**On the premises.** Two electrons form a spin singlet on two equivalent centres a distance $R$ apart. The singlet spin factor is antisymmetric, so the spatial factor is symmetric. The labels 1 and 2 stand for the positions $\mathbf x_1$ and $\mathbf x_2$, and atomic units (bohr, hartree) are used. The orbitals $g$ and $u$ are real and orthonormal, with $g$ even and $u$ odd under inversion through the midpoint. The two-configuration pair is

$$\Psi=c_1\,g(1)g(2)-c_2\,u(1)u(2),\qquad c_1^2+c_2^2=1,\qquad 0\le c_2\le c_1. \tag{1}$$

Write $r=c_2/c_1$. A Coulson–Fischer pair is a function $a(1)b(2)+b(1)a(2)$, where the real, normalised orbitals $a$ and $b$ are exchanged by inversion and have overlap $\langle a|b\rangle\ge0$. The task is to show that the two forms describe the same functions up to normalisation.

**On where the square roots come from.** Try $a=p_ag+q_au$ and $b=p_bg+q_bu$. Multiplying out gives

$$a(1)b(2)+b(1)a(2)=2p_ap_b\,g(1)g(2)+(p_aq_b+q_ap_b)\,[g(1)u(2)+u(1)g(2)]+2q_aq_b\,u(1)u(2).$$

The four orbital products are orthonormal, so their coefficients can be compared with those of (1). Since $c_1>0$, neither $p_a$ nor $p_b$ vanishes, and both can be scaled to 1. The absence of a mixed term in (1) then requires $q_b=-q_a$. The ratio of the other two terms requires $q_aq_b=-r$, so $q_a^2=r$.

Within the span of $g$ and $u$, the factors are therefore $g\pm\sqrt r\,u$, unique up to scale and exchange. Normalised, they are

$$a=\frac{\sqrt{c_1}\,g+\sqrt{c_2}\,u}{\sqrt{c_1+c_2}},\qquad b=\frac{\sqrt{c_1}\,g-\sqrt{c_2}\,u}{\sqrt{c_1+c_2}}. \tag{2}$$

Inversion reverses the sign of $u$ and so exchanges $a$ and $b$. Substitution gives

$$a(1)b(2)+b(1)a(2)=\frac{2}{c_1+c_2}\,\Psi. \tag{3}$$

A plus sign between the configurations in (1) would have required $q_a^2=-r$, which has no real solution for $r>0$.

**On the overlap and the constant of proportionality.** In $\langle a|b\rangle$ the cross terms vanish because $\langle g|u\rangle=0$, leaving

$$S\equiv S_{ab}=\frac{c_1-c_2}{c_1+c_2}=\frac{1-r}{1+r}. \tag{4}$$

The squared norm of the left side of (3) has two direct terms, each equal to 1, and two cross terms, each equal to $S^2$. From (4), $2(1+S^2)=4/(c_1+c_2)^2$, which is the square of the factor in (3). Hence

$$\Psi=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}},\qquad c_1=\frac{1+S}{\sqrt{2(1+S^2)}},\qquad c_2=\frac{1-S}{\sqrt{2(1+S^2)}}. \tag{5}$$

**On the converse.** Start from any Coulson–Fischer pair with $0\le S<1$ and define

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}}.$$

These orbitals are orthonormal, and they are even and odd respectively. In $(1+S)\,g(1)g(2)-(1-S)\,u(1)u(2)$ the products $a(1)a(2)$ and $b(1)b(2)$ cancel, leaving $a(1)b(2)+b(1)a(2)$. The pair thus has the form (1), with the coefficients in (5). At $S=1$ the two orbitals coincide and the pair is a single configuration. The pairs with $S\ge0$ and the functions (1) are thus the same family up to normalisation, so they have the same variational minimum.

**On why the energy chooses the minus sign.** Let $H=h(1)+h(2)+1/|\mathbf x_1-\mathbf x_2|$, with $h$ real and symmetric under inversion. The repulsion between the centres adds a constant at each $R$ and is left out. Define $h_{ij}=\langle i|h|j\rangle$ and

$$(ij|kl)=\iint\frac{i(1)j(1)\,k(2)l(2)}{|\mathbf x_1-\mathbf x_2|}\,d^3x_1\,d^3x_2.$$

The two configurations have energies $E_g=2h_{gg}+(gg|gg)$ and $E_u=2h_{uu}+(uu|uu)$. Each one-electron term of their coupling carries a factor $\langle g|u\rangle=0$, so the coupling is $K=(gu|gu)$. This is the Coulomb integral of the real density $gu$ with itself. In Fourier space it integrates the squared modulus of the transformed density against the positive kernel $4\pi/k^2$, so $K>0$ provided $gu$ does not vanish identically.

Hold the orbitals fixed, put $\Delta=(E_u-E_g)/2$, and assume $\Delta\ge0$. Letting $r$ take any real value,

$$E(r)=\frac{E_g-2Kr+E_ur^2}{1+r^2},\qquad \frac{dE}{dr}=\frac{2\,(Kr^2+2\Delta r-K)}{(1+r^2)^2}. \tag{6}$$

The two roots of the derivative have product $-1$. At the positive root the slope changes from negative to positive, so this root is the minimum. Inserting $2\Delta r=K(1-r^2)$ into $E(r)$ gives

$$r_*=\frac{K}{\Delta+\sqrt{\Delta^2+K^2}},\qquad E_*=E_g-Kr_*. \tag{7}$$

Thus $0<r_*\le1$, and the optimum lies in the range assumed in (1), where $a$ and $b$ are real. The slope at $r=0$ is $-2K$, so splitting $g$ into two different orbitals lowers the energy at every separation for which these premises hold.

**On where the ionic terms are.** The word "ionic" needs a pair of atomic orbitals to refer to. Let $A$ and $B$ be real, normalised orbitals on the two centres, exchanged by inversion, with overlap $0<s<1$. Take

$$g=\frac{A+B}{\sqrt{2(1+s)}},\qquad u=\frac{A-B}{\sqrt{2(1-s)}}. \tag{8}$$

The overlap $s$ is fixed by the basis, whereas $S$ varies with $r$. Substituting (8) into (1) gives

$$\Psi=C_+\,[A(1)B(2)+B(1)A(2)]+C_-\,[A(1)A(2)+B(1)B(2)],\qquad C_\pm=\frac{c_1}{2(1+s)}\pm\frac{c_2}{2(1-s)}. \tag{9}$$

The first bracket is covalent, with one electron in each atomic orbital. The second is ionic, with both in the same one. Using $c_1:c_2=(1+S):(1-S)$, the ratio of their amplitudes is

$$\eta=\frac{C_-}{C_+}=\frac{(1+S)(1-s)-(1-S)(1+s)}{(1+S)(1-s)+(1-S)(1+s)}=\frac{S-s}{1-sS}. \tag{10}$$

The same substitution turns $g+\sqrt r\,u$ into a multiple of $(A+B)+t(A-B)$, with $t=\sqrt{r(1+s)/(1-s)}$. Therefore

$$a\propto A+\lambda B,\qquad b\propto B+\lambda A,\qquad \lambda=\frac{1-t}{1+t}. \tag{11}$$

Multiplying these out gives a covalent coefficient $1+\lambda^2$ and an ionic coefficient $2\lambda$, so $\eta=2\lambda/(1+\lambda^2)$. The ionic terms of the Coulson–Fischer pair are carried by the tail that each orbital has on the other centre.

**On which point is Heitler–London.** Equations (4), (10) and (11) single out three values of $r$.

- At $r=0$, $S=1$ and $a=b=g$. This is the restricted Hartree–Fock function of the even orbital in this basis. It has $\eta=1$ at every $R$.
- At $r=r_{\rm HL}=(1-s)/(1+s)$, $S=s$ and $\lambda=\eta=0$. Then $a=A$ and $b=B$, which is the covalent Heitler–London function.
- At $r=1$, that is $c_1=c_2$, $S=0$ and the orbitals are the orthogonal combinations $(g\pm u)/\sqrt2$. Here $\eta=-s$, so the pair contains ionic terms of negative sign.

Equal coefficients thus give the Heitler–London function in the limit $s\to0$. At finite overlap that function is reached earlier, at $c_2<c_1$.

**On why the ionic terms disappear at dissociation.** It remains to show that the energy drives $r_*$ to 1. Define $U=(AA|AA)$, $J=(AA|BB)$, $L=(AA|AB)$ and $X=(AB|AB)$. From (8),

$$g^2=\frac{A^2+B^2+2AB}{2(1+s)},\qquad u^2=\frac{A^2+B^2-2AB}{2(1-s)},\qquad gu=\frac{A^2-B^2}{2\sqrt{1-s^2}}.$$

Inversion symmetry equates the integrals with $A$ and $B$ interchanged. With the upper signs for $g$,

$$E_{g,u}=\frac{2(h_{AA}\pm h_{AB})}{1\pm s}+\frac{U+J+2X\pm4L}{2(1\pm s)^2},\qquad K=\frac{U-J}{2(1-s^2)}. \tag{12}$$

Assume that $A$ and $B$ keep their shape as $R\to\infty$ and are localised, so that $s$, $h_{AB}$, $J$, $L$ and $X$ tend to zero and $h_{AA}$ tends to the one-centre energy $\varepsilon$. Then $E_g$ and $E_u$ both tend to $2\varepsilon+U/2$, so $\Delta\to0$ while $K\to U/2$. Equations (7), (4) and (10) give

$$r_*\to1,\qquad S\to0,\qquad \eta\to0,\qquad E_*\to2\varepsilon.$$

The optimised pair separates with one electron on each centre. The restricted Hartree–Fock energy stays higher by $U/2$, because in this limit half of its norm lies in ionic terms that each cost an extra $U$.

**On what a Monte Carlo calculation sees.** For the six electrons of Li₂, add two doubly occupied core orbitals and assign three electrons to each spin. Let $D_\phi^\uparrow$ be the $3\times3$ determinant whose columns are the two core orbitals and a valence orbital $\phi$, evaluated at the spin-up positions. Define $D_\phi^\downarrow$ likewise. A determinant is linear in its last column, so $D_a$ and $D_b$ are formed from $D_g$ and $D_u$ with the coefficients of (2). The mixed terms cancel as in (3), and for any common positive Jastrow factor $F$,

$$\Psi_T=F\,\big[c_1D_g^\uparrow D_g^\downarrow-c_2D_u^\uparrow D_u^\downarrow\big]=\frac{c_1+c_2}{2}\,F\,\big[D_a^\uparrow D_b^\downarrow+D_b^\uparrow D_a^\downarrow\big]. \tag{13}$$

This holds at every configuration of the electrons and for every $r$ allowed by (1). The constant factor drops out of the normalised sampling density, the drift $\nabla\Psi_T/\Psi_T$ and the local energy, and it does not move the nodes. The two forms therefore have the same variational energy and the same variance of the local energy. For a Hamiltonian with local potentials, the fixed-node diffusion energy is determined by the nodal surface, so it is also the same.

**On when the pair itself has a node.** Return to the two-electron function and suppose that $A$ and $B$ are positive everywhere. For $r\le r_{\rm HL}$, both coefficients in (9) are non-negative and $C_+>0$, so $\Psi$ has no node.

For $r>r_{\rm HL}$, (11) gives $-1<\lambda<0$. With both electrons at the same point, $\Psi$ is a positive multiple of $(A+\lambda B)(B+\lambda A)$. This product is positive at the midpoint, where $A=B$, and negative wherever $B/A<-\lambda$. If such points exist, the pair has a node, which a positive Jastrow factor cannot remove.

**On the numbers: a model of the Li₂ valence pair.** Replace each nucleus and its two core electrons by a unit positive Gaussian charge, with density proportional to $e^{-x^2/w^2}$ at distance $x$ from the centre and an assumed width $w$ = 2.5 bohr. The operator $h$ is the kinetic energy plus the attraction to these two charges. Take $A=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf x-\mathbf R_A|^2}$, and $B$ likewise about $\mathbf R_B$, with an assumed exponent $\alpha$ = 0.06 bohr⁻². No Jastrow factor is included, and all the results belong to this model.

Completing the square shows that $AB$ is $s=e^{-\alpha R^2/2}$ times a unit Gaussian charge of exponent $2\alpha$ at the midpoint. A unit Gaussian charge of exponent $\beta$ has the Fourier transform $e^{-k^2/4\beta}$. Two such charges, with exponents $\beta$ and $\beta'$ and a distance $d$ apart, therefore have the Coulomb integral

$$f_\nu(d)=\frac2\pi\int_0^\infty e^{-k^2/4\nu}\,\frac{\sin kd}{kd}\,dk=\frac{\operatorname{erf}(\sqrt\nu\,d)}{d},\qquad \frac1\nu=\frac1\beta+\frac1{\beta'},$$

with $f_\nu(0)=2\sqrt{\nu/\pi}$. For two electron densities $\nu=\alpha$. For an electron density and a core, $\nu=\mu$ with $1/\mu=1/(2\alpha)+w^2$. The kinetic integral is $\tfrac12\int\nabla A\cdot\nabla B\,d^3x=2\alpha^2s\,[3/(4\alpha)-R^2/4]$, and its value at $R=0$ gives the diagonal element. Hence

$$h_{AA}=\tfrac32\alpha-f_\mu(0)-f_\mu(R),\qquad h_{AB}=s\left[\tfrac12\alpha(3-\alpha R^2)-2f_\mu(R/2)\right],$$

$$U=f_\alpha(0),\qquad J=f_\alpha(R),\qquad L=s\,f_\alpha(R/2),\qquad X=s^2U.$$

Equations (12) and (7) now give the optimum, and (4), (10) and (11) give its valence-bond description at three chosen separations.

| $R$ (bohr) | 5 | 10 | 15 |
|---|---|---|---|
| $s$ | 0.4724 | 0.0498 | 0.0012 |
| $\Delta$ (hartree) | 0.0822 | 0.0164 | 0.0008 |
| $K$ (hartree) | 0.0599 | 0.0884 | 0.1049 |
| $r_*$ | 0.3256 | 0.8319 | 0.9923 |
| $r_{\rm HL}$ | 0.3584 | 0.9051 | 0.9977 |
| $S$ | 0.5087 | 0.0918 | 0.0039 |
| $\lambda$ | 0.0240 | 0.0211 | 0.0014 |
| $\eta$ | 0.0479 | 0.0422 | 0.0027 |
| $E_g-E_*$ (hartree) | 0.0195 | 0.0736 | 0.1041 |

At all three separations $r_*<r_{\rm HL}$, so the optimised pair has no node. Across the table $r_*$ rises towards 1, $S$ falls towards 0, and the gain over restricted Hartree–Fock grows towards $U/2$ = 0.1382 hartree.

The optimum $r_*$ is compared with the Heitler–London value $r_{\rm HL}$ as a function of $R$ in the figure, which also shows the resulting $S$ and $\eta$, for $w$ = 2.5 bohr and $\alpha$ = 0.06 bohr⁻². The two ratios cross at $R$ = 4.4 bohr, where the optimised pair is exactly the Heitler–London function; at the shorter separations shown, $\eta$ is negative and the pair has a node. Beyond the crossing $r_*$ stays a little below $r_{\rm HL}$, so $\eta$ remains small and positive while both ratios approach 1 and $S$ falls towards 0.

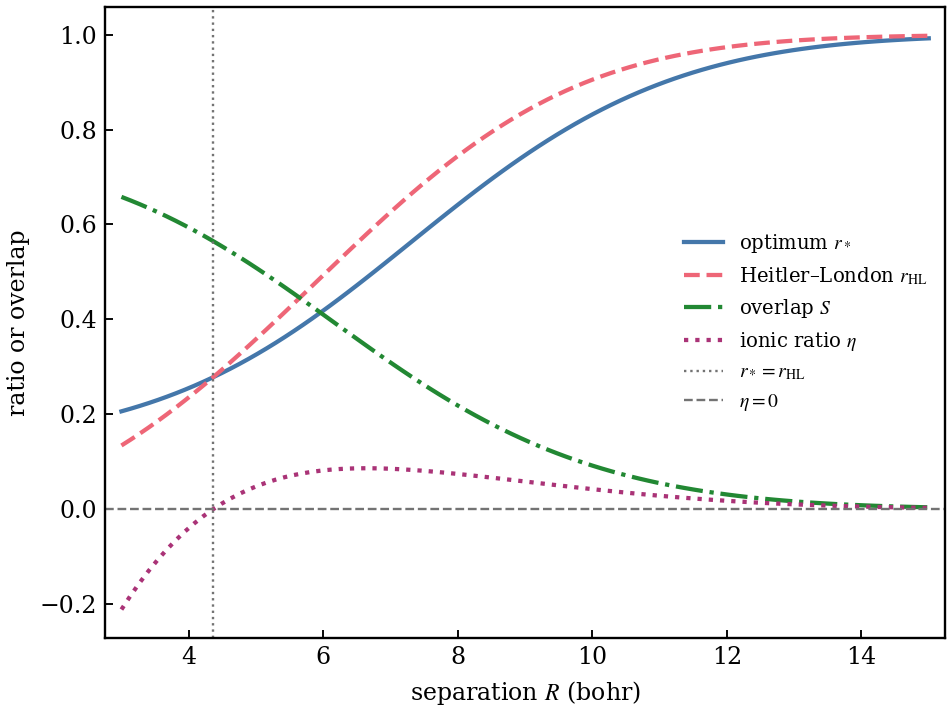

At $R$ = 5 bohr the coefficients are $c_1$ = 0.9509 and $c_2$ = 0.3096, and (7) gives $E_*$ = -0.61390 hartree. The expectation value of the valence-bond form (5), taken term by term, is

$$E=\frac{h_{aa}+h_{bb}+2S\,h_{ab}+(aa|bb)+(ab|ab)}{1+S^2}.$$

With the normalised orbitals (11) it gives the same -0.61390 hartree. At this separation (6) puts the Heitler–London function 0.00017 hartree above the optimum, the restricted Hartree–Fock function 0.01950 hartree above it, and the function with $c_1=c_2$ 0.04182 hartree above it.